\section*{Parabolic depth--time law of neutral-limited etching}

\subsection*{Statement}

A round hole of constant diameter $w$ is etched downward from a flat surface. Its depth at time $t$ is $h(t)$, with $h(0)=0$. Neutral reactant limits the etch rate, a particle that strikes the floor reacts there with constant probability $S$, where $0<S\le 1$, and the side wall consumes nothing. The probability that a particle entering the mouth reaches the floor before it leaves again is described by
\begin{equation}
\frac{1}{K(h)}=1+\frac{3h}{4w}.
\label{eq:K}
\end{equation}
If $R_0$ is the etch rate at zero depth, the depth obeys
\begin{equation}
h+\frac{3S}{8w}\,h^2=R_0t .
\label{eq:law}
\end{equation}
With the length
\begin{equation}
\ell=\frac{4w}{3S},
\label{eq:ell}
\end{equation}
the explicit depth and the instantaneous rate are
\begin{equation}
h(t)=\ell\left(\sqrt{1+\frac{2R_0t}{\ell}}-1\right),
\qquad
\frac{dh}{dt}=\frac{R_0}{\sqrt{1+2R_0t/\ell}} .
\label{eq:explicit}
\end{equation}
Growth is linear at early times, $h\simeq R_0t$, and follows a square root at late times, $h\simeq\sqrt{2\ell R_0t}$. The two terms on the left of \eqref{eq:law} are equal at the crossover depth
\begin{equation}
h_\times=2\ell=\frac{8w}{3S}.
\label{eq:cross}
\end{equation}

\subsection*{Premises and conventions}

The depth $h$ is measured from the mouth, and the mask has zero thickness. All fluxes are numbers of particles per area and time. The flux entering the mouth is $\Gamma_t$, and the flux striking the floor, including repeated strikes by the same particle, is $\Gamma_b$. The derivation uses the following premises.

\begin{enumerate}
\item Flow in the hole is molecular: particles fly from surface to surface without colliding with each other.
\item The gas above the hole is isotropic and uniform, so particles enter uniformly over the mouth with a cosine distribution of directions. The flux $\Gamma_t$ is constant in time.
\item The side wall is a vertical cylinder. It returns every particle diffusely, that is, with a cosine distribution about the local normal, whatever the direction of arrival.
\item The floor is flat and has the same area as the mouth. Of the particles striking it, a fraction $S$ reacts. The remaining fraction $1-S$ is returned diffusely and uniformly over the floor.
\item The fluxes are stationary at each depth: the floor is treated as fixed while the particle balance is formed.
\item Each removed silicon atom consumes $q$ reactant atoms. Both $q$ and the atomic density $n$ of the solid are constant. Ion bombardment keeps $S$ constant but does not otherwise limit the rate.
\item The transmission probability has the form \eqref{eq:K}, which interpolates between the limits of a vanishing and a long tube.
\end{enumerate}

The last premise is a closure for intermediate depths. Its two limits are derived first, which also fixes the factor $3/4$ and shows that $w$ is the diameter, not the radius.

\subsection*{Proof, step 1: the two limits of the transmission probability}

At $h=0$ the mouth and the floor coincide. Every entering particle reaches the floor, so $K(0)=1$, in agreement with \eqref{eq:K}.

For the long-tube limit, let the far end absorb every particle that reaches it. Each transmitted particle is then counted once. Let $a=w/2$ be the radius, let $z$ be the distance below the mouth, and let $\Gamma(z)$ be the flux that the wall receives and returns at $z$. Far from the ends a linear profile is stationary: by symmetry, particles arriving at $z$ come equally from equal distances above and below, so the average of a linear function over their origins is its value at $z$.

End effects shift the positions at which the profile takes its end values by lengths of order $w$. These shifts drop out of the leading behaviour as $h/w\to\infty$, which gives
\begin{equation}
\Gamma(z)=\Gamma_t\left(1-\frac{z}{h}\right).
\label{eq:linear}
\end{equation}

Consider a cross-section of the tube at depth $z$. A particle crossing it has a direction at angle $\theta$ to the downward axis and at azimuth $\phi$. Let $s$ be the distance back along its path to the wall. It left the wall at depth $z-s\cos\theta$. Diffuse emission with flux $\Gamma$ carries $\Gamma/\pi$ particles per time, solid angle and area normal to the path, and this quantity is conserved along a free flight. The net downward flow through the cross-section is therefore
\begin{equation}
N=\frac{1}{\pi}\int dA\int_{4\pi}d\Omega\;\cos\theta\;
\Gamma(z-s\cos\theta).
\label{eq:flow}
\end{equation}
Directions with $\cos\theta<0$ enter with a negative sign, as a net flow requires. By \eqref{eq:linear},
\begin{equation}
\Gamma(z-s\cos\theta)=\Gamma(z)+\frac{\Gamma_t}{h}\,s\cos\theta .
\end{equation}
The first term contributes nothing, because $\cos\theta$ integrates to zero over all directions. The second leaves
\begin{equation}
N=\frac{\Gamma_t}{\pi h}\int dA\int_{4\pi}d\Omega\;s\cos^2\theta .
\label{eq:flow2}
\end{equation}

Let $\rho=s\sin\theta$ be the projection of the backward path onto the cross-section. For a given point and azimuth, $\rho$ does not depend on $\theta$. Since $d\Omega=\sin\theta\,d\theta\,d\phi$, the factor $s\sin\theta$ becomes $\rho$, and
\begin{equation}
N=\frac{\Gamma_t}{\pi h}
\left(\int_0^\pi\cos^2\theta\,d\theta\right)
\int_0^{2\pi}d\phi\int dA\,\rho
=\frac{\Gamma_t}{2h}\int_0^{2\pi}d\phi\int dA\,\rho .
\label{eq:flow3}
\end{equation}

For a fixed azimuth, divide the disc into parallel chords. A chord at distance $y$ from the centre has length $L=2\sqrt{a^2-y^2}$. Along it $\rho$ runs from $0$ to $L$, which contributes $L^2/2=2(a^2-y^2)$. Hence
\begin{equation}
\int dA\,\rho=\int_{-a}^{a}2(a^2-y^2)\,dy=\frac{8a^3}{3}.
\label{eq:chord}
\end{equation}
This value is the same for every azimuth, so the remaining integration supplies a factor $2\pi$:
\begin{equation}
N=\frac{\Gamma_t}{2h}\,2\pi\,\frac{8a^3}{3}
=\frac{8\pi a^3\Gamma_t}{3h}.
\end{equation}
Division by the number entering per time, $\pi a^2\Gamma_t$, gives the long-tube limit
\begin{equation}
K\simeq\frac{8a}{3h}=\frac{4w}{3h}.
\label{eq:long}
\end{equation}
Equation \eqref{eq:K} has this limit, since its term $3h/(4w)$ dominates as $h/w\to\infty$. The closure thus satisfies both limiting conditions.

\subsection*{Proof, step 2: the flux on a reactive floor}

The probability $K$ describes the first arrival at the floor. When $S<1$, some particles survive that arrival and may strike again. A particle returned by the floor starts uniformly and with a cosine distribution, just as one entering at the mouth does. The cylinder is unchanged when its two ends are exchanged. The probability that a returned particle escapes through the mouth before striking the floor again is therefore also $K$.

Each entering particle has one of three fates. It leaves without reaching the floor, it leaves after at least one reflection from the floor, or it reacts. Because mouth and floor have equal areas, the corresponding fluxes add to
\begin{equation}
\Gamma_t=(1-K)\Gamma_t+K(1-S)\Gamma_b+S\Gamma_b .
\label{eq:balance}
\end{equation}
Subtracting $(1-K)\Gamma_t$ from both sides and solving for the floor flux gives the Coburn--Winters relation
\begin{equation}
\frac{\Gamma_b}{\Gamma_t}=\frac{K}{K+S-KS}.
\label{eq:CW}
\end{equation}

Counting successive strikes gives the same relation. The first strikes contribute $K\Gamma_t$. A further strike follows if the particle is reflected, with probability $1-S$, and then returns to the floor, with probability $1-K$. Thus
\begin{equation}
\Gamma_b=K\Gamma_t\sum_{j=0}^{\infty}\big[(1-S)(1-K)\big]^j
=\frac{K\Gamma_t}{1-(1-S)(1-K)} .
\end{equation}
The series converges because $S>0$ and $K>0$ make its ratio smaller than one. Expanding the denominator gives $K+S-KS$, as in \eqref{eq:CW}.

\subsection*{Proof, step 3: the rate equation}

The floor consumes $S\Gamma_b$ reactant atoms per area and time. A recession by $dh$ removes $n\,dh$ silicon atoms per area and consumes $qn\,dh$ reactant atoms. Therefore
\begin{equation}
\frac{dh}{dt}=\frac{S\Gamma_b}{qn}.
\label{eq:recession}
\end{equation}
At zero depth $K=1$, and \eqref{eq:CW} gives $\Gamma_b=\Gamma_t$. The initial rate is
\begin{equation}
R_0=\frac{S\Gamma_t}{qn}.
\label{eq:R0}
\end{equation}
Dividing \eqref{eq:R0} by \eqref{eq:recession} eliminates $q$ and $n$:
\begin{equation}
\frac{R_0}{dh/dt}=\frac{\Gamma_t}{\Gamma_b}
=\frac{K+S-KS}{K}
=1+S\left(\frac{1}{K}-1\right).
\label{eq:inverse}
\end{equation}
The closure \eqref{eq:K} makes the bracket equal to $3h/(4w)$, so
\begin{equation}
\frac{dh}{dt}=\frac{R_0}{1+\dfrac{3Sh}{4w}}
=\frac{R_0}{1+h/\ell}.
\label{eq:ode}
\end{equation}
The inverse rate is linear in depth. This linearity produces a quadratic relation between depth and time.

\subsection*{Proof, step 4: integration and inversion}

Separate the variables in \eqref{eq:ode} and integrate from $h=0$ at $t=0$:
\begin{equation}
\int_0^{h}\left(1+\frac{3Sh'}{4w}\right)dh'
=\int_0^tR_0\,dt' .
\end{equation}
The left side is $h+3Sh^2/(8w)$ and the right side is $R_0t$. This proves \eqref{eq:law}.

To solve for the depth, write \eqref{eq:law} as $h+h^2/(2\ell)=R_0t$, multiply by $2/\ell$ and add one:
\begin{equation}
\left(1+\frac{h}{\ell}\right)^2=1+\frac{2R_0t}{\ell}.
\label{eq:square}
\end{equation}
Since $h\ge0$, the positive root applies, and it gives the depth in \eqref{eq:explicit}. Inserting that root in \eqref{eq:ode} gives the rate. \hfill$\square$

\subsection*{Linear growth, square-root growth and the crossover}

For $R_0t\ll\ell$, expansion of the root in \eqref{eq:explicit} yields
\begin{equation}
h=R_0t-\frac{(R_0t)^2}{2\ell}+\cdots .
\end{equation}
For $R_0t\gg\ell$, the same formula yields
\begin{equation}
h=\sqrt{2\ell R_0t}-\ell+\cdots ,
\label{eq:late}
\end{equation}
where the omitted terms vanish as $t\to\infty$. Both terms on the left of \eqref{eq:law} are positive for $t>0$, so each is smaller than $R_0t$. The depth consequently lies below both leading laws, $R_0t$ and $\sqrt{2\ell R_0t}$.

The local growth exponent measures the passage between the regimes. From \eqref{eq:law} and \eqref{eq:ode},
\begin{equation}
\beta=\frac{d\ln h}{d\ln t}=\frac{t}{h}\frac{dh}{dt}
=\frac{1+h/(2\ell)}{1+h/\ell}.
\label{eq:beta}
\end{equation}
It falls steadily from $1$ to $1/2$ as depth increases. Two depths serve as markers:
\begin{itemize}
\item At $h=\ell=4w/(3S)$ the rate is $R_0/2$ and $\beta=3/4$, midway between the limiting exponents.
\item At $h=h_\times=8w/(3S)$ the linear and quadratic terms are equal, the rate is $R_0/3$ and $\beta=2/3$. The time needed is $2h_\times/R_0$, twice that at constant rate $R_0$.
\end{itemize}
The leading laws, drawn as functions of time, also meet at the depth $h_\times$: equating $R_0t$ with $\sqrt{2\ell R_0t}$ gives $R_0t=2\ell$. The actual depth at that earlier time is $(\sqrt5-1)\ell$, which is less than $h_\times$.

The plot below shows the depth from \eqref{eq:explicit} and the two leading laws against time, with $h$ and $R_0t$ both divided by $\ell$, so that the same curves hold for every $w$, $S$ and $R_0$. The depth follows the linear law at early times and approaches the square-root law from below at late times. The leading laws cross on the line $h=h_\times$, which the actual depth reaches only later.

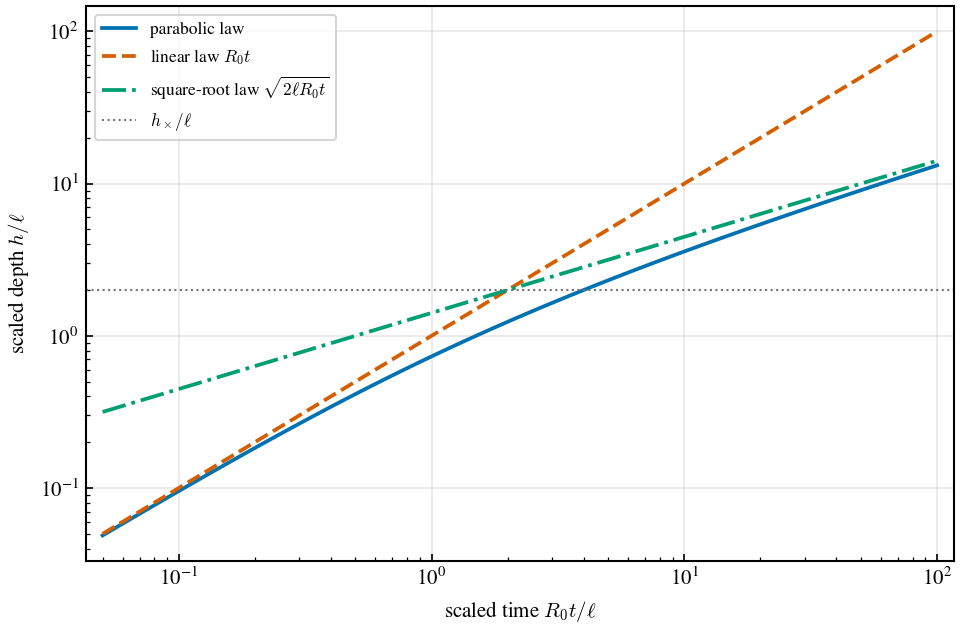

\subsection*{Consequences}

\paragraph{Loss of dependence on reactivity.} Insert \eqref{eq:ell} and \eqref{eq:R0} in the late law:
\begin{equation}
\frac{h^2}{t}\to2\ell R_0=\frac{8w\Gamma_t}{3qn}.
\end{equation}
The reaction probability cancels. A larger $S$ raises the initial rate but reduces $\ell$ by the same factor. In the late regime the supply through the hole sets the rate.

\paragraph{Dependence on diameter.} At fixed time, with $R_0$ and $S$ equal for all holes, differentiation of \eqref{eq:law} with respect to $w$ gives
\begin{equation}
\left(1+\frac{h}{\ell}\right)\frac{\partial h}{\partial w}
=\frac{3Sh^2}{8w^2}=\frac{h^2}{2\ell w},
\end{equation}
and hence
\begin{equation}
\left(\frac{\partial\ln h}{\partial\ln w}\right)_t
=\frac{h}{2(\ell+h)} .
\label{eq:lag}
\end{equation}
The derivative is positive, so wider holes are deeper after equal times. It rises from zero at small depth towards $1/2$ at large depth.

\paragraph{Extraction of the parameters.} Division of \eqref{eq:law} by $R_0h$ gives
\begin{equation}
\frac{t}{h}=\frac{1}{R_0}+\frac{3S}{8wR_0}\,h .
\end{equation}
A plot of $t/h$ against $h$ is a straight line under the premises. Its intercept is $1/R_0$, and its slope divided by its intercept is $3S/(8w)$. With $w$ known, the two parameters $R_0$ and $S$ follow.

\paragraph{Time between two depths.} Subtracting \eqref{eq:law} at $h_1$ from the same law at $h_2$ gives
\begin{equation}
t_2-t_1=\frac{h_2-h_1}{R_0}
\left(1+\frac{h_1+h_2}{2\ell}\right).
\label{eq:interval}
\end{equation}
Equal increments of depth take longer the deeper they begin.

\subsection*{Numerical illustration: a silicon via in an SF$_6$ plasma}

Consider a model silicon via of diameter 10 $\mu$m, etched by fluorine atoms from an SF$_6$ plasma to a depth of 100 $\mu$m. Let the assumed initial rate be 100 nm/s and the assumed reaction probability be 0.3. All the premises above are taken to hold, so the results belong to this model.

The final aspect ratio is $h/w=$ 10. Equations \eqref{eq:ell} and \eqref{eq:cross} give $\ell=$ 44.4 $\mu$m and $h_\times=$ 88.9 $\mu$m. The final depth lies beyond the crossover.

At the constant initial rate the etch would take 1000 s. The parabolic law instead gives
\begin{equation}
t=\frac{1}{R_0}\left(h+\frac{3Sh^2}{8w}\right),
\end{equation}
which equals 2125 s, or 2.12 times the constant-rate value. By \eqref{eq:interval}, the first half of the depth takes 781.2 s and the second half 1344 s. At the final depth the rate has fallen to 30.8 nm/s, and the local growth exponent is 0.654.